\section*{Operating field window of a toggle cell}

\subsection*{Problem}

A model NiFe/spacer/NiFe trilayer is patterned into an ellipse of width $W=200$~nm and length $L=400$~nm. Each NiFe layer has thickness $t=4$~nm.

Assumed magnetic parameters of the model:
\begin{itemize}
\item magnetization $M_s=800$~kA/m;
\item areal coupling energy $J\,\mathbf m_1\cdot\mathbf m_2$ with $J=0.1$~mJ/m$^2$ (positive $J$ favours antiparallel layers);
\item intrinsic anisotropy field $H_i=0.4$~kA/m;
\item shape contribution $H_{sh}=3.6$~kA/m along the long axis, so that $H_k=H_i+H_{sh}$.
\end{itemize}

With both write lines on, the field $H>0$ points along the easy (long) axis. The operating window is defined as the range of $H$ in which the flopped, unsaturated state has the lowest energy.

\begin{enumerate}
\item[(a)] Derive the window edges and their ratio.
\item[(b)] Evaluate them with and without the shape contribution.
\item[(c)] At $H=25$~kA/m, with shape included, how far does the flopped state of the cell lie below the antiparallel state?
\end{enumerate}

\subsection*{Solution}

\textbf{Premises.} Each layer is uniformly magnetized in the film plane, at angle $\theta_{1,2}$ to the easy axis. All interlayer coupling is contained in $J$. SI units.

\textbf{(a) Energy.} Divide the areal energy by $\mu_0M_st$ and define
\begin{equation}
H_J=\frac{2J}{\mu_0M_st}.
\end{equation}
The result, in A/m, is
\begin{equation}
\varepsilon=\frac{H_J}{2}\cos(\theta_1-\theta_2)-\frac{H_k}{2}\left(\cos^2\theta_1+\cos^2\theta_2\right)-H(\cos\theta_1+\cos\theta_2).
\end{equation}
Set $\theta_{1,2}=\delta\pm\theta$, $u=\cos\theta$, $v=\cos\delta$:
\begin{equation}
\varepsilon=(H_J+H_k)u^2+H_kv^2-2H_ku^2v^2-2Huv-\frac{H_J}{2}-H_k .
\end{equation}
Since $H>0$, a minimum can be sought with $0\le u,v\le1$.

\textbf{Candidates.} Fix $p=uv$. The first two terms become $(H_J+H_k)p^2/v^2+H_kv^2$, which is smallest at $v^2=p\sqrt{(H_J+H_k)/H_k}$ if this is at most 1, and at $v=1$ otherwise. In the first case
\begin{equation}
\varepsilon=2p\,(H_a-H)-2H_kp^2-\frac{H_J}{2}-H_k,\qquad H_a=\sqrt{H_k(H_J+H_k)} .
\end{equation}
This is concave in $p$, so its minimum lies at an end: $p=0$, the antiparallel state $u=v=0$, or $v=1$, the symmetric states $\theta_1=-\theta_2$. The lowest state is therefore one of these two kinds.

\textbf{Flopped state.} For $v=1$ and $H_J>H_k$,
\begin{equation}
\varepsilon=(H_J-H_k)u^2-2Hu-\frac{H_J}{2},\qquad u_{\min}=\frac{H}{H_J-H_k},
\end{equation}
as long as $u_{\min}\le1$. At $u_{\min}=1$ the layers are parallel, which gives the upper edge. The energies are
\begin{equation}
\varepsilon_{\rm flop}=-\frac{H_J}{2}-\frac{H^2}{H_J-H_k},\qquad
\varepsilon_{\rm AP}=-\frac{H_J}{2}-H_k .
\end{equation}
Equating them gives the lower edge:
\begin{equation}
H_{\rm low}=\sqrt{H_k(H_J-H_k)},\qquad H_{\rm up}=H_J-H_k,
\end{equation}
\begin{equation}
\frac{H_{\rm up}}{H_{\rm low}}=\sqrt{\frac{H_J}{H_k}-1}.
\end{equation}
The ratio exceeds 1, and the window is open, for $H_J>2H_k$.

\textbf{Meaning of the lower edge.} Near $u=v=0$ the quadratic form $(H_J+H_k)u^2+H_kv^2-2Huv$ is positive for $H<H_a$. The antiparallel state thus stays a local minimum up to $H_a>H_{\rm low}$: the lower edge is an energy crossing, not an instability.

\textbf{(b) Numbers.}
\begin{equation}
H_J=\frac{2\,(0.1~\mathrm{mJ/m^2})}{\mu_0\,(800~\mathrm{kA/m})(4~\mathrm{nm})}=49.7~\mathrm{kA/m}.
\end{equation}
With shape, $H_k=4$~kA/m and
\begin{align}
H_{\rm up}&=(49.7-4)~\mathrm{kA/m}=45.7~\mathrm{kA/m},\\
H_{\rm low}&=\sqrt{(4~\mathrm{kA/m})(45.7~\mathrm{kA/m})}=13.5~\mathrm{kA/m}.
\end{align}
Without shape, replace $H_k$ by $H_i$.

\begin{center}
\begin{tabular}{lccc}
 & $H_{\rm low}$ (kA/m) & $H_{\rm up}$ (kA/m) & ratio\\
\hline
intrinsic only & 4.44 & 49.3 & 11.1\\
with shape & 13.5 & 45.7 & 3.38
\end{tabular}
\end{center}

Shape narrows the window from both sides. With shape, the antiparallel state loses local stability at $H_a=14.7$~kA/m.

The field $H$ at the two window edges is plotted against the shape contribution $H_{sh}$, with $J=0.1$~mJ/m$^2$, $M_s=800$~kA/m, $t=4$~nm and $H_i=0.4$~kA/m held fixed. The lower edge rises steeply at small $H_{sh}$, while the upper edge falls linearly. The window between them closes where $H_k=H_J/2$, at $H_{sh}=24.5$~kA/m.

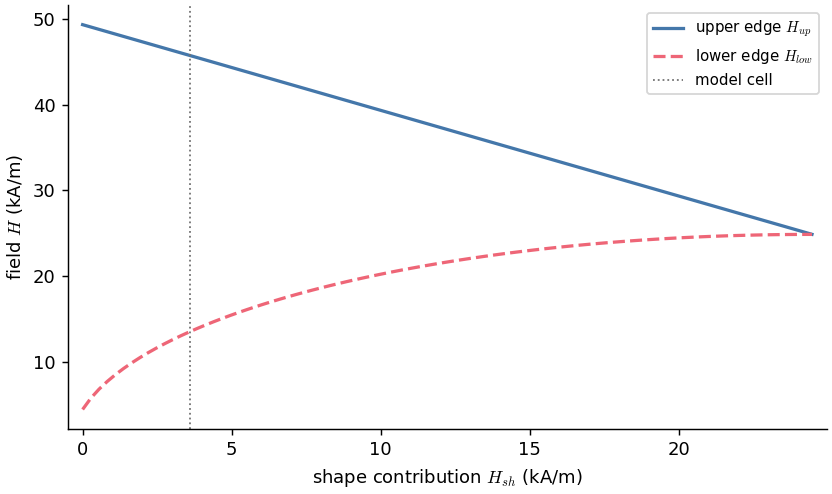

\textbf{(c) Energy difference.} The field lies inside the window. The cell area is
\begin{equation}
A=\frac{\pi LW}{4}=\frac{\pi(400~\mathrm{nm})(200~\mathrm{nm})}{4}=0.0628~\mathrm{\mu m^2}.
\end{equation}
Restoring the factor $\mu_0M_stA$,
\begin{align}
\Delta E&=\mu_0M_stA\left(\frac{H^2}{H_J-H_k}-H_k\right)\\
&=\mu_0M_stA\left[\frac{(25~\mathrm{kA/m})^2}{45.7~\mathrm{kA/m}}-4~\mathrm{kA/m}\right]
=15.2~\mathrm{eV}.
\end{align}
The flopped state of the model cell lies lower by this amount.